# Bottleneck delay just beyond the thermal runaway threshold

**Student:** A fan slows a little, the package loses its steady temperature, and you claim that it still waits a long time before running away. If there is no equilibrium left, what is it waiting for?

**Lecturer:** It is crossing a region where heating barely exceeds cooling. Let us fix the premises first.

- One temperature describes the package. Its rise above the fixed air temperature is $u$.
- The heat capacity is $C$, and the thermal resistance to air is $R$, so the heat removed per unit time is $u/R$.
- The power is a constant $P_d$ plus a leakage $P_0e^{bu}$, with $b>0$. Thus $P_0$ is the leakage at $u=0$.
- The fan slows at $t=0$, which raises $R$ in one step. Afterwards $R$, $C$, $P_d$, $P_0$ and $b$ are constant and positive.

Energy conservation gives $C\,du/dt=P_d+P_0e^{bu}-u/R$. Multiply by $R$ and write $\tau=RC$:

$$\tau\frac{du}{dt}=f(u),\qquad f(u)=RP_d+RP_0e^{bu}-u .$$

## Where the equilibrium vanishes

**Student:** An equilibrium is a zero of $f$. But $f$ mixes an exponential with a linear term. How do you tell whether a zero exists?

**Lecturer:** By its minimum. The derivative $f'(u)=bRP_0e^{bu}-1$ vanishes at

$$u_*=-\frac{\ln(bRP_0)}{b},$$

and $f''=b^2RP_0e^{bu}>0$, so this is the one minimum. Since $RP_0e^{bu_*}=1/b$,

$$f(u_*)=RP_d+\frac1b+\frac{\ln(bRP_0)}b=\frac{\varepsilon}{b},\qquad \varepsilon=1+bRP_d+\ln(bRP_0).$$

Because $f\to+\infty$ at both ends, there are two equilibria for $\varepsilon<0$, one for $\varepsilon=0$ and none for $\varepsilon>0$.

**Student:** And a slower fan moves $\varepsilon$ in the dangerous direction?

**Lecturer:** Yes: $d\varepsilon/dR=bP_d+1/R>0$. As $R$ runs from zero to infinity, $\varepsilon$ rises from $-\infty$ to $+\infty$, so it crosses zero at one resistance $R_c$. To find it, put $r=bR_cP_d$. The condition $1+r+\ln(rP_0/P_d)=0$ becomes $re^r=P_d/(\mathrm e P_0)$, where $\mathrm e$ is the base of natural logarithms. With $W$ the principal Lambert function, defined by $W(z)e^{W(z)}=z$ for $z>0$,

$$R_c=\frac{1}{bP_d}\,W\!\left(\frac{P_d}{\mathrm e P_0}\right).$$

## One variable, one parameter

**Student:** There are still five constants in the problem.

**Lecturer:** Measure temperature from the minimum, in units of $1/b$:

$$x=b(u-u_*)=bu+\ln(bRP_0).$$

Then $bRP_0e^{bu}=e^x$ and $bu=x-\ln(bRP_0)$. Multiplying the equation for $u$ by $b$ gives

$$\tau\frac{dx}{dt}=bRP_d+e^x-x+\ln(bRP_0)=\varepsilon+g(x),\qquad g(x)=e^x-1-x .$$

No approximation has been made. The function $g$ is zero at $x=0$ and positive elsewhere. For $\varepsilon>0$ the rate is therefore at least $\varepsilon/\tau$, and $x$ increases steadily.

**Student:** So $t$ can be written as a function of $x$.

**Lecturer:** Right. If $x$ starts at $x_0<0$ and we stop the clock at $x_1>0$, the elapsed time is

$$T=\tau\int_{x_0}^{x_1}\frac{dx}{\varepsilon+g(x)} .$$

## Why an inverse square root

**Student:** Near $x=0$ the rate is $\varepsilon/\tau$. Time is distance over speed, so the delay should grow as $1/\varepsilon$, not as $1/\sqrt\varepsilon$.

**Lecturer:** That would hold if the slow region had a fixed width. Expand: $g(x)=x^2/2+O(x^3)$. The quadratic term equals $\varepsilon$ at $|x|=\sqrt{2\varepsilon}$, so the slow region shrinks as $\sqrt\varepsilon$. A width proportional to $\sqrt\varepsilon$, crossed at a speed proportional to $\varepsilon$, takes a time proportional to $1/\sqrt\varepsilon$.

**Student:** That gives the power but not the factor.

**Lecturer:** The factor needs an integral. For a constant $k>0$, differentiation confirms

$$\int\frac{dx}{\varepsilon+kx^2/2}=\sqrt{\frac{2}{k\varepsilon}}\;\arctan\!\left(x\sqrt{\frac{k}{2\varepsilon}}\right).$$

With $k=1$ and the whole line as range, the arctangent changes by $\pi$:

$$\int_{-\infty}^{\infty}\frac{dx}{\varepsilon+x^2/2}=\pi\sqrt{\frac2\varepsilon}.$$

This suggests $T\approx\pi RC\sqrt{2/\varepsilon}$.

## Replacing the exponential by a parabola

**Student:** I object twice. You replaced an exponential by a parabola, and then you integrated that parabola over temperatures where the replacement is plainly wrong.

**Lecturer:** Both objections are fair, so we prove the limit without assuming either step. Taylor's theorem with remainder gives

$$g(x)=\tfrac12e^{\xi}x^2,\qquad \xi\ \text{between } 0 \text{ and } x .$$

Let the starting point obey $-M\le x_0\le-m$ and the end point $x_1\ge m$, where $M\ge m>0$ stay fixed as $\varepsilon\to0^+$. Choose any $\delta$ with $0<\delta<m$. For $|x|\le\delta$,

$$\tfrac12e^{-\delta}x^2\le g(x)\le\tfrac12e^{\delta}x^2 .$$

For a lower bound on $T$, keep the part of the integral with $|x|\le\delta$ and use the larger $g$:

$$\frac T\tau\ \ge\ 2e^{-\delta/2}\sqrt{\frac2\varepsilon}\,\arctan\!\left(\delta\sqrt{\frac{e^{\delta}}{2\varepsilon}}\right).$$

For an upper bound, use the smaller $g$ inside and bound the two outer parts separately.

**Student:** The outer parts are where I expect trouble. What if $x_1$ is huge?

**Lecturer:** For $x>0$ we have $\xi>0$, hence $g\ge x^2/2$, and dropping $\varepsilon$ from the denominator gives

$$\int_\delta^{x_1}\frac{dx}{\varepsilon+g}\le\int_\delta^\infty\frac{2\,dx}{x^2}=\frac2\delta .$$

This covers even $x_1\to\infty$, which the model reaches in a finite time. On the cold side $\xi\ge-M$, so $g\ge\tfrac12e^{-M}x^2$ and

$$\int_{x_0}^{-\delta}\frac{dx}{\varepsilon+g}\le\frac{2e^{M}}{\delta}.$$

Together,

$$\frac T\tau\ \le\ 2e^{\delta/2}\sqrt{\frac2\varepsilon}\,\arctan\!\left(\delta\sqrt{\frac{e^{-\delta}}{2\varepsilon}}\right)+\frac{2(1+e^{M})}{\delta}.$$

Now divide both bounds by $\pi\sqrt{2/\varepsilon}$ and let $\varepsilon\to0^+$ at fixed $\delta$. Each arctangent tends to $\pi/2$. The last term does not depend on $\varepsilon$, so after the division it tends to zero. Every limiting value of the ratio $T/(\pi\tau\sqrt{2/\varepsilon})$ therefore lies between $e^{-\delta/2}$ and $e^{\delta/2}$. Since $\delta$ can be chosen as small as we like, the limit is 1:

$$\boxed{\,T\sim\pi RC\sqrt{\frac{2}{\varepsilon}}\qquad(\varepsilon\to0^+)\,}$$

The symbol $\sim$ means that the ratio of the two sides tends to 1.

**Student:** You have found the total time. You haven't shown that the package spends it near the bottleneck rise $u_*$.

**Lecturer:** The lower bound does that. It counts the time with $|x|\le\delta$ alone. Take any fixed window $|x|\le w$ with $w<m$. For each $\delta\le w$, the time in the window, divided by $\pi\tau\sqrt{2/\varepsilon}$, has a limiting value of at least $e^{-\delta/2}$. It cannot exceed the limit of the total, which is 1. Letting $\delta\to0$ shows that the window contains the whole leading term, however narrow it was chosen.

## Does the fan slowdown start the clock in the right place?

**Student:** One premise still bothers me. You require $x_0\le-m$. A package that was already close to the threshold might start inside the bottleneck.

**Lecturer:** Then we must say how the limit is taken. Let the old resistance be $R_-<R_c$, held fixed, while the new resistance $R$ approaches $R_c$ from above. Before the slowdown the package rests at the lower of its two equilibria, $u_0$. That one is stable, because $f'<0$ below the minimum. The heat capacity prevents a jump in temperature, so $u_0$ is also the starting value afterwards.

**Student:** And why does $u_0$ lie below the bottleneck?

**Lecturer:** Let $u_c$ be the merged equilibrium at $R_c$, so that $R_c(P_d+P_0e^{bu_c})=u_c$. With the smaller resistance,

$$R_-(P_d+P_0e^{bu_c})-u_c<0 .$$

The old $f$ is negative strictly between its two zeros and nowhere else. So $u_c$ lies between them, and $u_0<u_c$. As $R\to R_c$, the starting value $x_0=b(u_0-u_*)$ tends to $b(u_0-u_c)$, a fixed negative number. The premise holds for $R$ close enough to $R_c$.

**Student:** For an actual small $\varepsilon$, though, the start is at a finite distance.

**Lecturer:** Then keep the end points in the parabolic integral:

$$T_q=\tau\sqrt{\frac2\varepsilon}\left[\arctan\frac{x_1}{\sqrt{2\varepsilon}}+\arctan\frac{-x_0}{\sqrt{2\varepsilon}}\right].$$

For fixed ends the bracket tends to $\pi$, which returns the boxed result. At finite $\varepsilon$ the bracket is smaller than $\pi$, so the ends shorten the estimate.

## A processor package after a slight fan slowdown

**Student:** Put numbers in. I want to see the boxed formula against the full integral.

**Lecturer:** Take a model package in which all input values are assumed: $C=$ 200 J/K, $P_d=$ 100 W, $P_0=$ 34 W and $b=$ 0.02 K⁻¹. The slowdown raises the resistance from $R_-=$ 0.28 K/W to $R=$ 0.30 K/W, an increase of 7.1 %. We stop the clock at a rise of $u_1=$ 120 K.

The Lambert formula gives $R_c=$ 0.2981 K/W, which lies between the two resistances. The other quantities follow in order:

| Quantity | Value |
|---|---|
| Time constant $\tau=RC$ | 60 s |
| Distance past threshold $\varepsilon$ | 0.0104 |
| Starting rise $u_0$ | 59.0 K |
| Bottleneck rise $u_*$ | 79.5 K |
| Scaled start $x_0$ | −0.411 |
| Scaled end $x_1$ | 0.810 |
| Slowest heating rate $\varepsilon/(b\tau)$ | 0.00864 K/s |

The boxed formula gives

$$\pi RC\sqrt{2/\varepsilon}=$$ 2620 s, or 43.6 time constants.

**Student:** And the full integral, with the exponential left in?

**Lecturer:** Numerical integration from $x_0$ to $x_1$ gives 2170 s. Of this, 1870 s pass in a window around $u_*$ with an assumed half-width of 15 K.

**Student:** So the boxed formula is too long by 21 %. Is the parabola to blame?

**Lecturer:** Mostly the ends are. The parabolic estimate with its end points, $T_q$, gives 2190 s. Its distance from the full integral is less than one fifth of the error of the boxed formula. For this model package, the slowdown is followed by a delay of 36.1 time constants before the rise reaches 120 K, and most of that delay is spent within 15 K of the bottleneck rise $u_*$.

The full integral and the boxed formula draw together as $\varepsilon$ decreases, with the boxed formula always the longer of the two. Both are plotted as delays in units of $\tau$ against $\varepsilon$, and the ends of the full integral are held at the package's values $x_0=$ −0.411 and $x_1=$ 0.810. The vertical line marks the package itself, at $\varepsilon=$ 0.0104, where the gap is still visible.

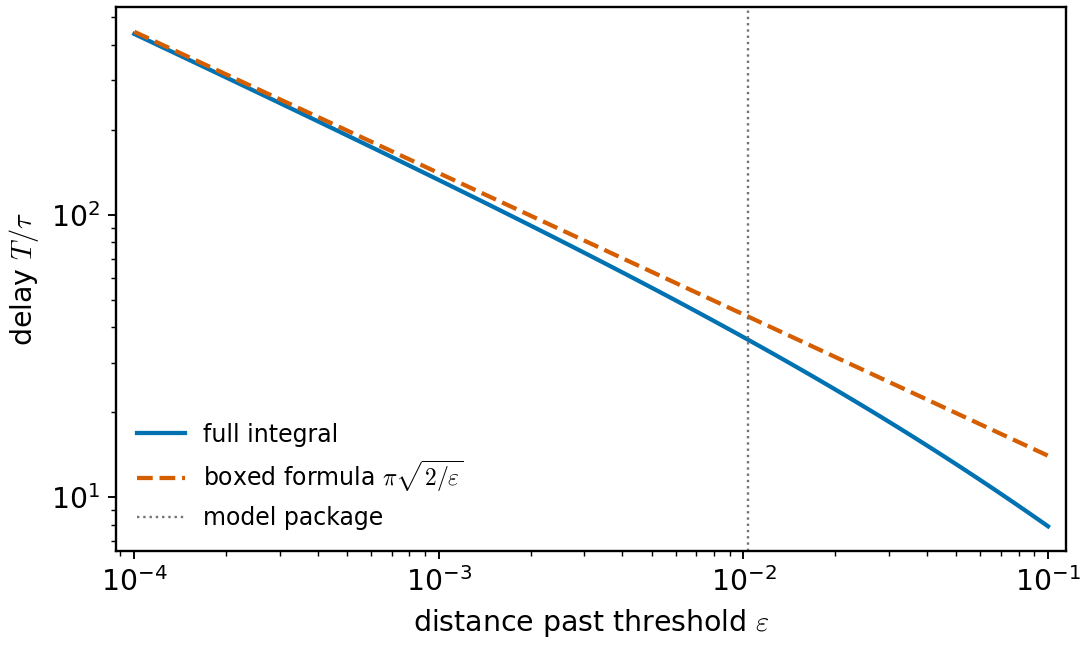

